# Domain-number variability and percolation of the FeFET channel

## Statement and conventions

The model device is an n-channel ferroelectric transistor with a square gate, 500 nm long and 500 nm wide, used as an analogue synapse. Its gate area $A$ holds $N$ ferroelectric domains. A write pulse switches each domain with probability $p$ into the polarisation that lowers the threshold voltage; the other domains keep the opposite polarisation. With all domains unswitched the threshold voltage is $V_0$, with all switched it is $V_0-\mathrm{MW}$, so that $\mathrm{MW}>0$ is the full memory window. The drain voltage is small enough for the channel to respond linearly.

Two limits are treated.

**Fine pattern.** The domains are smaller than the screening length of the channel, and the device threshold is taken as the area average of the domain thresholds. For $N$ independent domains of equal area,

$$\sigma(V_t)=\mathrm{MW}\sqrt{\frac{p(1-p)}{N}} .\tag{1}$$

**Coarse pattern.** The domains are larger than the screening length, and the gate is read at a voltage between $V_0-\mathrm{MW}$ and $V_0$. The channel is then taken as a sheet with two local sheet conductances: $G_{\rm on}$ below switched domains and $G_{\rm off}<G_{\rm on}$ below the others. For a pattern that is statistically symmetric between the phases and between the two directions and, for $p_c$, has independent domains, at most three of them meeting at any point, and a sharp transition,

$$p_c=\tfrac12,\qquad G=\sqrt{G_{\rm on}G_{\rm off}}\quad\text{at }p=\tfrac12 .\tag{2}$$

Here $p_c$ is the switched fraction above which, in the limit of many domains, a connected on path joins source and drain with probability one. In a finite device $G$ is a random quantity, and (2) gives its median and its geometric mean.

## Route 1: fields in the plane

### Threshold voltage from the spatial covariance

Let $s(\mathbf r)=1$ below a switched domain and $s(\mathbf r)=0$ elsewhere. Area averaging gives

$$V_t=V_0-\frac{\mathrm{MW}}{A}\int_A s(\mathbf r)\,d^2r .$$

The mean of $s$ is $p$, hence $\langle V_t\rangle=V_0-\mathrm{MW}\,p$. The variance is a double integral over the covariance of $s$:

$$\sigma^2(V_t)=\frac{\mathrm{MW}^2}{A^2}\int_A\!\int_A\big[\langle s(\mathbf r)s(\mathbf r')\rangle-p^2\big]\,d^2r\,d^2r' .$$

If $\mathbf r$ and $\mathbf r'$ lie in the same domain, then $s(\mathbf r)s(\mathbf r')=s(\mathbf r)$ and the bracket is $p-p^2$. If they lie in different domains, independence makes the bracket zero. A domain of area $a_i$ therefore contributes $p(1-p)a_i^2$, and

$$\sigma^2(V_t)=\mathrm{MW}^2\,p(1-p)\sum_{i=1}^{N}\Big(\frac{a_i}{A}\Big)^2 .\tag{3}$$

For equal areas, $a_i=A/N$, the sum is $1/N$ and (3) becomes (1). For unequal areas the Cauchy–Schwarz inequality gives $\sum_i(a_i/A)^2\ge 1/N$, so (1) is a lower bound at given $N$.

### Conductance from rotated fields

Let the channel fill $0<x<L$, $0<y<L$. The source contact at $x=0$ has potential $V$, the drain contact at $x=L$ has potential zero, and the edges $y=0$ and $y=L$ are insulating. With local sheet conductance $g(x,y)$ the current per unit width is

$$\mathbf J=-g\nabla\phi,\qquad \nabla\cdot\mathbf J=0 .$$

Let $I$ be the total current and $G_x[g]=I/V$. Since $\mathbf J$ has no divergence, it can be written with a stream function $\psi$:

$$J_x=\partial_y\psi,\qquad J_y=-\partial_x\psi .$$

No current crosses the insulating edges, so $\psi$ is constant on each of them. Choose $\psi=0$ at $y=0$; then $\psi=I$ at $y=L$. Solving for the potential gradient gives

$$\partial_x\phi=-\frac1g\,\partial_y\psi,\qquad \partial_y\phi=\frac1g\,\partial_x\psi .\tag{4}$$

The two mixed derivatives of $\phi$ agree, which requires

$$\nabla\cdot\Big(\frac1g\nabla\psi\Big)=0 .$$

At the boundaries between domains this holds in integral form: continuity of $\phi$ along a boundary is conservation of the current driven by $\psi$. On the source and drain contacts $\partial_y\phi=0$, hence $\partial_x\psi=0$ by (4).

Thus $\psi$ solves a second conduction problem, with contacts at $y=0$ and $y=L$ and insulating edges at $x=0$ and $x=L$. Give this second sheet the conductance

$$\hat g=\frac{G_{\rm on}G_{\rm off}}{g},$$

which is the original pattern with on and off exchanged. Let its potential be $\rho\psi$, where $\rho$ is any fixed resistance. The voltage between its contacts is $\rho I$. The current from $y=L$ to $y=0$ is

$$\hat I=\int_0^L\hat g\,\rho\,\partial_y\psi\,dx=-\rho\,G_{\rm on}G_{\rm off}\int_0^L\partial_x\phi\,dx=\rho\,G_{\rm on}G_{\rm off}V .$$

Dividing current by voltage yields

$$G_x[g]\;G_y[\hat g]=G_{\rm on}G_{\rm off} .\tag{5}$$

This holds for each individual pattern on the square.

Now let the domain shapes be drawn from a law that is unchanged by the reflection $x\leftrightarrow y$, and let each domain be on independently with probability $p$. Exchanging on and off replaces $p$ by $1-p$, and the reflection turns $G_y$ into $G_x$. By (5), $\ln G$ at $p$ has the same distribution as $\ln(G_{\rm on}G_{\rm off})-\ln G$ at $1-p$. In particular,

$$\langle\ln G\rangle_p+\langle\ln G\rangle_{1-p}=\ln(G_{\rm on}G_{\rm off}) .\tag{6}$$

At $p=\tfrac12$ the distribution of $\ln G$ is symmetric about $\tfrac12\ln(G_{\rm on}G_{\rm off})$. This point is both its mean and a median, which is the second part of (2). If the spread of $\ln G$ tends to zero as the number of domains grows, $G$ itself tends to $\sqrt{G_{\rm on}G_{\rm off}}$.

### Threshold from crossing paths

Assume further that no more than three domains meet at a point. The Voronoi cells of seeds placed independently and uniformly over the square have this property with probability one, and their law has the required reflection symmetry.

Count the source contact as on, and consider all on domains connected to it through shared boundary segments. If this cluster misses the drain, the off domains along its drain-facing border run from $y=0$ to $y=L$. Successive members of this chain share a boundary segment, because no fourth domain can separate them at a meeting point. So there is either an on path from source to drain or an off path from edge to edge. Both cannot occur together: the two paths would have to intersect, and no domain is both on and off.

Let $\Pi(p)$ be the probability of an on path from source to drain. Exchange of the phases and reflection give

$$\Pi(p)+\Pi(1-p)=1,\qquad \Pi(\tfrac12)=\tfrac12$$

for every number of domains. Take as a premise that the transition is sharp: as the number of domains grows, $\Pi\to0$ for $p<p_c$ and $\Pi\to1$ for $p>p_c$. If $p_c$ were above $\tfrac12$, $\Pi(\tfrac12)$ would tend to 0; if it were below, to 1. Both contradict the constant value $\tfrac12$, so $p_c=\tfrac12$.

## Route 2: counting states of a network

### Threshold voltage from the generating function

Let $k$ of $N$ equal domains be switched. Independence gives the binomial law, whose generating function is

$$M(t)=\sum_{k=0}^{N}\binom Nk p^k(1-p)^{N-k}e^{tk}=(1-p+pe^t)^N .$$

The derivatives of $\ln M$ at $t=0$ are the mean and the variance of $k$. The first derivative is

$$\frac{d\ln M}{dt}=\frac{Npe^t}{1-p+pe^t}\;\longrightarrow\;Np ,$$

and the second is

$$\frac{d^2\ln M}{dt^2}=\frac{Np(1-p)e^t}{(1-p+pe^t)^2}\;\longrightarrow\;Np(1-p) .$$

Since $V_t=V_0-\mathrm{MW}\,k/N$, the variance of $V_t$ is $\mathrm{MW}^2Np(1-p)/N^2$, which is (1).

### Conductance from a self-dual bridge

Represent a coarse domain by one conductor, with conductance $G_{\rm on}$ or $G_{\rm off}$. Join five conductors into a bridge: $g_1$ from the source to node $a$, $g_2$ from the source to node $b$, $g_3$ from $a$ to the drain, $g_4$ from $b$ to the drain, and $g_5$ between $a$ and $b$. With the source at $V$ and the drain at zero, current conservation reads

$$(g_1+g_3+g_5)V_a-g_5V_b=g_1V,$$
$$(g_2+g_4+g_5)V_b-g_5V_a=g_2V .$$

Solving for $V_a$ and $V_b$ and inserting them into $I=g_3V_a+g_4V_b$ gives $G=I/V=T/F$ with

$$T=g_1g_2g_3+g_1g_2g_4+g_1g_3g_4+g_2g_3g_4+g_5(g_1+g_2)(g_3+g_4),$$
$$F=(g_1+g_3)(g_2+g_4)+g_5(g_1+g_2+g_3+g_4).$$

Equal conductors $g$ give $T=8g^3$, $F=8g^2$ and $G=g$, as for a uniform square sheet.

Replace every $g_i$ in $T$ by $1/g_i$ and multiply by $g_1g_2g_3g_4g_5$. Each product of three conductances becomes the product of the two that were absent, and the result is

$$(g_1+g_2)(g_3+g_4)+g_5(g_1+g_2+g_3+g_4),$$

which is $F$ with $g_2$ and $g_3$ exchanged. The same operation turns $F$ into $T$ with $g_2$ and $g_3$ exchanged. Therefore

$$G(g_1,g_2,g_3,g_4,g_5)\;G\Big(\frac1{g_1},\frac1{g_3},\frac1{g_2},\frac1{g_4},\frac1{g_5}\Big)=1 .$$

Because $G$ scales linearly when all conductances are scaled together, putting $\hat g_i=G_{\rm on}G_{\rm off}/g_i$ in the second factor changes the right side to $G_{\rm on}G_{\rm off}$.

Larger networks follow by repetition. Generation 0 is a single domain. Generation $m+1$ is a bridge whose five members are independent networks of generation $m$, so generation $m$ contains $N=5^m$ domains. Let $G_m(p)$ be its random conductance. The claim is that $G_m(p)$ and $G_{\rm on}G_{\rm off}/G_m(1-p)$ have the same distribution. For $m=0$ both equal $G_{\rm on}$ with probability $p$ and $G_{\rm off}$ with probability $1-p$. If the claim holds for the five members, the bridge identity carries it to the next generation, since exchanging two members with equal distributions changes nothing. By induction it holds for every $m$. At $p=\tfrac12$ the median and the geometric mean of $G_m$ are again $\sqrt{G_{\rm on}G_{\rm off}}$.

### Threshold from the recursion

Let $R(p)$ be the probability that a bridge of single domains has an on path from source to drain. If $g_5$ is on, nodes $a$ and $b$ act as one, and a path needs at least one on member on each side. If $g_5$ is off, at least one of the two series branches must be on. Hence

$$R(p)=p\,[1-(1-p)^2]^2+(1-p)\,[1-(1-p^2)^2]=2p^2+2p^3-5p^4+2p^5 .$$

The probability for generation $m$ follows from $\Pi_0=p$ and $\Pi_{m+1}=R(\Pi_m)$. Subtracting $p$ and factorising gives

$$R(p)-p=p(1-p)(2p-1)(1+p-p^2) .\tag{7}$$

For $0<p<1$ the last factor is positive, so the sign of (7) is that of $2p-1$. Starting above $\tfrac12$, the sequence $\Pi_m$ rises, is bounded by 1 and converges to a fixed point of $R$; the fixed point available there is 1. Starting below $\tfrac12$, it falls to 0. Thus $p_c=\tfrac12$, and here the sharpness of the transition is derived.

Between $p=0$ and $p=1$ the curves cross only at $p=\tfrac12$, where each has the value $\tfrac12$. They show the probability $\Pi_m(p)$ of an on path from source to drain for the generations $m=0$ to 4, with $N=5^m$ domains. From one generation to the next the rise through the crossing point becomes steeper.

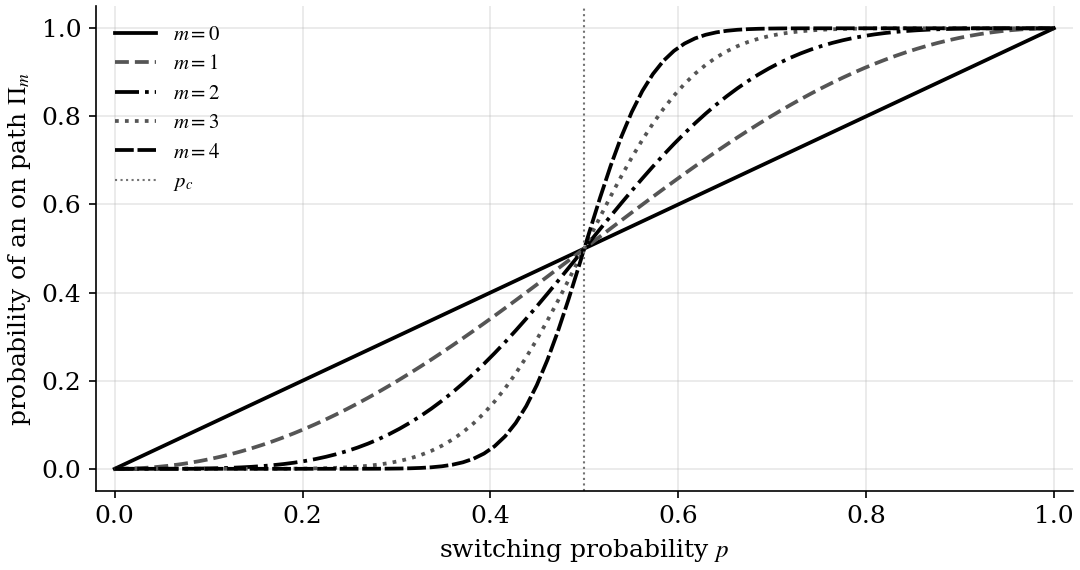

## Values for the synapse

Take an assumed memory window of 1 V and an assumed screening length of 30 nm. The fine pattern has an assumed domain edge of 10 nm, hence $N=L^2/d^2=$ 2500. The coarse pattern has an assumed domain edge of 100 nm, hence $N=$ 25 $=5^2$, and is represented by the network of generation 2. All values below belong to these models.

| $p$ | $\sigma(V_t)$, fine pattern (mV) | $\Pi_2(p)$, coarse pattern |
|---|---|---|
| 1/4 | 8.66 | 0.0420 |
| 1/2 | 10 | 0.500 |
| 3/4 | 8.66 | 0.958 |

For the fine pattern, define the number of analogue levels as the number of intervals of local width $2\kappa\sigma(V_t)$ that fit into the memory window:

$$n_{\rm lev}=\int_0^1\frac{\mathrm{MW}\,dp}{2\kappa\,\sigma(V_t)}=\frac{\sqrt N}{2\kappa}\int_0^1\frac{dp}{\sqrt{p(1-p)}}=\frac{\pi\sqrt N}{2\kappa} .$$

The substitution $p=\sin^2\theta$ gives the last integral the value $\pi$. With $\kappa=3$ the count is 26.2. It does not depend on $\mathrm{MW}$, and doubling it takes four times as many domains.

For the coarse pattern, assumed sheet conductances $G_{\rm on}=$ 10⁻⁵ S and $G_{\rm off}=$ 10⁻⁹ S give a median conductance of 1.00 × 10⁻⁷ S at $p=\tfrac12$. By (6), the mean of $\ln G$ is antisymmetric in $p-\tfrac12$ about its central value, so a synaptic weight defined as $\ln(G/\sqrt{G_{\rm on}G_{\rm off}})$ has opposite means at $p$ and $1-p$.

## What each route assumes

Both routes assume linear conduction, ideal contacts, a common switching probability and, for the threshold voltage, area averaging. For the conductance, both assume two local values. Convergence of $G$ to a single value in a large device needs the further premise that the spread of $\ln G$ vanishes; the median and the geometric mean do not need it.

| Step | Route 1 | Route 2 |
|---|---|---|
| $\sigma(V_t)$ | Zero covariance between different domains; equal areas for (1), any areas for (3) | Mutual independence and equal areas; yields the full binomial law |
| $G$ at $p=\tfrac12$ | Continuous square sheet; pattern law symmetric under phase exchange combined with $x\leftrightarrow y$ | Hierarchical bridge network with independent domains |
| $p_c$ | At most three domains meet at a point; independent domains; sharp transition as a premise | Hierarchical bridge network; sharp transition derived |